BREAKTHROUGH OF WO3 ON TUNGSTEN: DELAY AND METAL DEPTH

1. The result and its conventions

A tungsten film carries a WO3 layer of thickness d. An SF6 plasma is switched on at time 0 and runs for a time T. In the model used here, ions remove the oxide, and the metal below a given place is etched from the moment the oxide there is gone. The film is thicker than the etched depth.

The symbols are:

n_o: WO3 formula units per volume of oxide.
J: ions arriving per area of wafer surface and per time.
Y: formula units removed per incident ion.
R_o = Y J/n_o: speed at which the oxide surface recedes.
R_m: speed at which exposed metal recedes.
h: etched metal depth, measured downward from the original oxide–metal interface.
Δ: value at the place with thick oxide minus value at the place with thin oxide.

The oxide delays the metal etch by

t_b = n_o d/(Y J) = d/R_o.

If both places have broken through before the plasma is switched off, an oxide thickness difference Δd produces the metal depth difference

Δh = −S Δd, with S = R_m/R_o = R_m n_o/(Y J).

The minus sign says that thicker oxide leaves a shallower metal etch. The size of the depth difference is S times the thickness difference.

The unit of Y matters. One formula unit holds four atoms, so a yield counted in atoms per ion is 4Y when the oxide is removed in its own composition. Such a yield must be divided by 4 before it enters t_b.

The numbers in this text belong to a model stack. Its ion flux is J = 2 × 10¹⁵ cm⁻² s⁻¹. Three parameters are assumed: n_o = 2 × 10²² cm⁻³, Y = 0.1 and R_m = 3 nm/s. The oxide is 2 nm thick at one place and 2.4 nm at another, and the plasma runs for T = 60 s.

2. First derivation: material balance and a moving surface

This route treats the oxide as a continuous layer and follows it in time.

Step 1. Count the oxide. Let M(t) be the number of formula units left per area. At the start M(0) = n_o d. Each area receives J ions per time, and each ion removes Y units on average, so

dM/dt = −Y J.

With constant Y and J, integration gives

M(t) = n_o d − Y J t.

Step 2. Find the breakthrough. The oxide is gone when M = 0:

t_b = n_o d/(Y J).

The thickness left at time t is M/n_o = d − (Y J/n_o) t. The oxide surface therefore recedes at R_o = Y J/n_o, and t_b = d/R_o.

Step 3. Follow the metal. The metal surface stands still before t_b and moves at R_m afterwards:

dh/dt = 0 for t < t_b,
dh/dt = R_m for t > t_b.

Integration from 0 to T gives, for T ≥ t_b,

h = R_m (T − t_b) = R_m T − (R_m/R_o) d.

Step 4. Compare two places. Let the oxide thicknesses be d₁ and d₂ = d₁ + Δd, with T at least as long as both breakthrough times. The term R_m T is common to both and cancels:

Δh = h₂ − h₁ = −(R_m/R_o)(d₂ − d₁) = −S Δd.

Because h is linear in d, this holds for a finite Δd as well as for a small one.

In the model stack the oxide recedes at R_o = 0.100 nm/s, and S = 30. The rest follows:

Thin oxide: t_b = 20 s, h = 120 nm.
Thick oxide: t_b = 24 s, h = 108 nm.

An oxide difference of 0.400 nm has become a metal depth difference of 12 nm.

3. Second derivation: counting random removal events

This route uses neither a continuous layer nor a moving oxide surface. It treats ion arrivals as random events and asks how long a patch of oxide survives on average.

Step 1. Set up the patch. Take a patch of area A that holds N = n_o A d formula units, with N a whole number. Ions hit it independently at the mean rate J A, so the number of hits in a time s follows a Poisson distribution with mean μ = J A s. Each hit removes one unit with probability Y and none with probability 1 − Y. The mean removal per ion is then Y, as the convention demands, and this route needs Y ≤ 1.

Step 2. Find the distribution of removals. To get k removals from m hits, k hits must succeed and m − k must fail. Let the count of successes run on with the same rule after the patch is clear, as a bookkeeping device. The probability of k successes in the time s is

p_k(s) = Σ (m = k to ∞) e^(−μ) (μ^m/m!) · [m!/(k!(m−k)!)] Y^k (1−Y)^(m−k).

Put j = m − k and take out the factors without j:

p_k(s) = e^(−μ) [(μY)^k/k!] Σ (j = 0 to ∞) [μ(1−Y)]^j/j!.

The sum is e^(μ(1−Y)). Hence

p_k(s) = e^(−λs) (λs)^k/k!, with λ = Y J A.

Successes are again Poisson events, with rate λ.

Step 3. Find the mean delay. Let τ_N be the time at which the last of N units leaves. The patch still carries oxide at time s if fewer than N successes have occurred:

Prob(τ_N > s) = p_0(s) + p_1(s) + … + p_(N−1)(s).

The mean of a positive random time is the integral of this survival probability over s from 0 to ∞. Each p_k integrates to 1/λ, and there are N of them:

mean τ_N = N/λ = n_o A d/(Y J A) = n_o d/(Y J).

The patch area cancels, and the mean delay equals t_b for a patch of any size.

Step 4. Find the mean metal depth. The metal under the patch is etched for the time T − τ_N if τ_N < T, and not at all otherwise. This etching time equals the integral from 0 to T of a function that is 1 once the patch is clear and 0 before. Its mean is the integral of the probability of being clear:

mean depth h_N = R_m ∫ (0 to T) Prob(τ_N ≤ s) ds.

Step 5. Add one formula unit. A patch with N + 1 units is clear at time s if at least N + 1 successes have occurred. Compared with N units, the case of exactly N successes drops out:

Prob(τ_(N+1) ≤ s) = Prob(τ_N ≤ s) − p_N(s).

The depth changes by

h_(N+1) − h_N = −R_m ∫ (0 to T) p_N(s) ds.

To do this integral, differentiate the survival probability of N + 1 units. Since dp_k/ds = λ(p_(k−1) − p_k) for k ≥ 1 and dp_0/ds = −λp_0, the sum telescopes:

d/ds [p_0 + … + p_N] = −λ p_N.

So λp_N is the probability density of τ_(N+1), and its integral from 0 to T is the probability Q_(N+1) that a patch of N + 1 units is clear by the time T. Therefore

h_(N+1) − h_N = −(R_m/λ) Q_(N+1).

Step 6. Convert units into thickness. One extra formula unit on the patch adds the thickness 1/(n_o A). Dividing the depth change by this thickness gives

−(R_m n_o A/(Y J A)) Q_(N+1) = −S Q_(N+1).

The amplification is S times the probability that the thicker patch has cleared. For K extra units, Δd = K/(n_o A), and the steps add up:

Δh = −(R_m/λ) [Q_(N+1) + … + Q_(N+K)].

Step 7. Take the limit of certain clearing. A patch with more units is less likely to be clear by the time T, so the last Q in the sum is the smallest. None exceeds 1. The size of Δh thus lies between S Δd Q_(N+K) and S Δd.

It remains to show that Q_n tends to 1 for n = N + K. The mean of τ_n² is the integral of 2s Prob(τ_n > s) over s from 0 to ∞. The term with p_k contributes 2(k+1)/λ², and the sum over k from 0 to n − 1 is n(n+1)/λ². Subtracting the squared mean n²/λ² leaves the variance n/λ². With t_b = n/λ for the thick oxide and T > t_b, Chebyshev's inequality gives

1 − Q_n ≤ (n/λ²)/(T − t_b)² = t_b²/[n (T − t_b)²].

When the patch area grows at fixed thicknesses, t_b stays fixed and n grows without limit. The right side goes to 0, Q_n goes to 1, and

Δh = −S Δd.

The same limit is reached for a patch of fixed size when T grows.

A small patch shows the approach to this limit. For A = 0.25 nm² the model stack has 10 units on the thin-oxide patch and 12 on the thick-oxide patch, so Q_11 and Q_12 enter. The last two columns give the size of the depth difference, from the random count and from the material balance. In the balance, h is 0 at a place that has not broken through.

T (s) | Q_11 | Q_12 | random count (nm) | balance (nm)
22 | 0.540 | 0.421 | 5.8 | 6.0
30 | 0.882 | 0.815 | 10.2 | 12.0
40 | 0.989 | 0.979 | 11.8 | 12.0
60 | 1.000 | 1.000 | 12.0 | 12.0

In the last row the two routes agree to within one part in a thousand.

The size of the metal depth difference is plotted against the etch time T for oxide thicknesses of 2 nm and 2.4 nm, with the ion flux, yield, oxide density and metal rate of the model stack held fixed. The balance rises in a straight line between the two breakthrough times, 20 s and 24 s, and then stays at 12 nm. The random count approaches the same value gradually, and its rise is steeper for a patch of 1 nm² than for one of 0.25 nm².

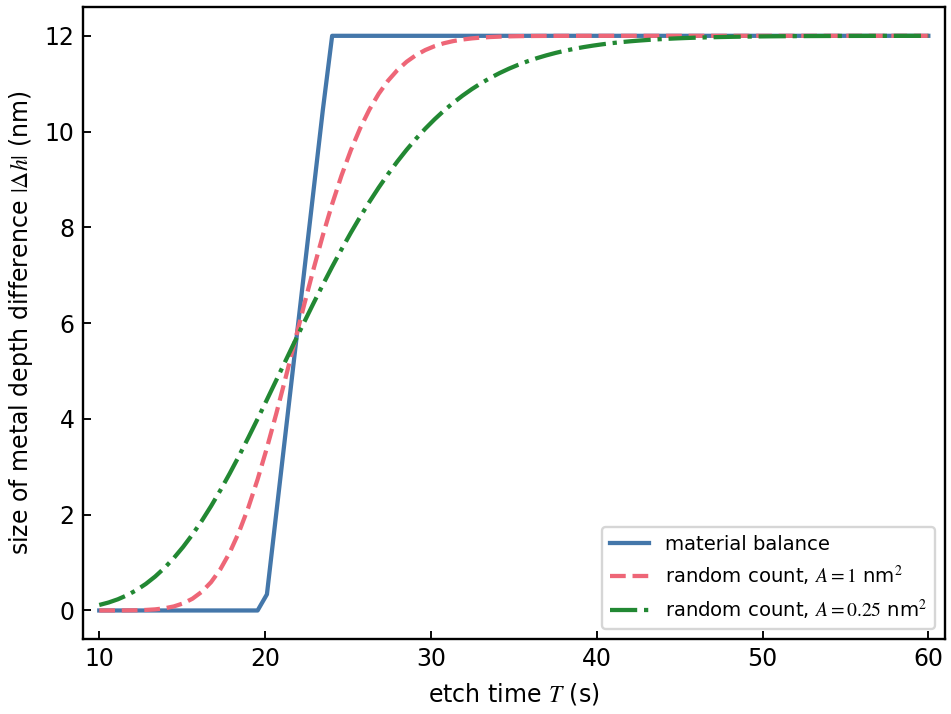

4. What each route assumes

Both routes share these premises:

• Y, J and R_m are constant in time and equal at the places compared.
• Oxide leaves through ion impact and is neither redeposited nor regrown.
• Metal is etched at the full rate R_m as soon as it is exposed.

The first derivation also assumes that the oxide is a continuous layer with a flat surface, so that a whole place breaks through at one instant. It sets no upper limit on Y. It requires T to be at least as long as the longest breakthrough time.

The second derivation also assumes independent ion arrivals, at most one formula unit removed per ion, and patches that do not affect each other. Metal under a patch is exposed when the last unit leaves. It needs no flat oxide surface, and it covers etch times at which some patches are still closed. The factor Q then replaces the sharp condition T ≥ t_b.

The balance shows what happens when some shared premises are changed.

Removal without ions. If neutral species remove G formula units per area and time in addition, the balance reads dM/dt = −(Y J + G). Then R_o = (Y J + G)/n_o, and both formulas keep their form in terms of R_o.

A start-up lag. If exposed metal waits for a fixed time t_i before it etches, then h = R_m (T − t_b − t_i) for T ≥ t_b + t_i. If T meets this condition at both places, the lag is common to both and leaves Δh unchanged.

Rates that drift in time. Let R_o and R_m depend on t. Breakthrough is set by ∫ (0 to t_b) R_o dt = d, so dt_b/dd = 1/R_o(t_b). The depth is h = ∫ (t_b to T) R_m dt, and the chain rule gives

dh/dd = −R_m(t_b)/R_o(t_b).

For a small thickness difference, the amplification is set by the two rates at the moment of breakthrough.

5. Using the result

More etch time does not remove the difference. Δh does not contain T. To bring the thick-oxide place to the depth first reached at the thin-oxide place, the etch must run longer by Δd/R_o, which is 4 s in the model stack. During this time the thin-oxide place goes deeper by R_m Δd/R_o = S Δd, and the gap stays.

Remaining metal needs one more term. Suppose the film had the uniform thickness L₀ before the oxide grew out of it. Each WO3 unit took one tungsten atom from the film. With n_m tungsten atoms per volume of metal, an oxide of thickness d used up the metal thickness (n_o/n_m) d. The metal left after the etch is

L = L₀ − (n_o/n_m) d − h,

and the difference between the two places is

ΔL = (S − n_o/n_m) Δd.

For an assumed n_m of 6 × 10²² cm⁻³ this is 11.9 nm. Let Y_m = n_m R_m/J be the number of metal atoms removed per incident ion, whichever species removes them. Then S = (n_o/n_m)(Y_m/Y), and

ΔL = (n_o/n_m)(Y_m/Y − 1) Δd.

The remaining film is uniform when an ion leads to the removal of as many tungsten atoms from the metal as from the oxide.

A separate breakthrough step changes the ratio that counts. Let an argon-ion step with oxide rate R_o1 and metal rate R_m1 run for a time T₁ that clears even the thickest oxide. The SF6 step then runs for T₂ on bare metal everywhere. The total depth is

h = R_m1 (T₁ − d/R_o1) + R_m T₂,

so that

Δh = −(R_m1/R_o1) Δd.

The ratio S of the SF6 step has dropped out. As an example, keep the ion flux and take an assumed oxide yield of 0.3 and an assumed metal rate of 0.15 nm/s for the argon step. The thick oxide clears after 8 s, within a step of 10 s. The ratio R_m1/R_o1 is 0.500, and the metal depth difference is 0.200 nm instead of 12 nm. The design rule for the model is to break through with a low ratio of metal rate to oxide rate, and to change to the fast metal etch after the thickest oxide has cleared.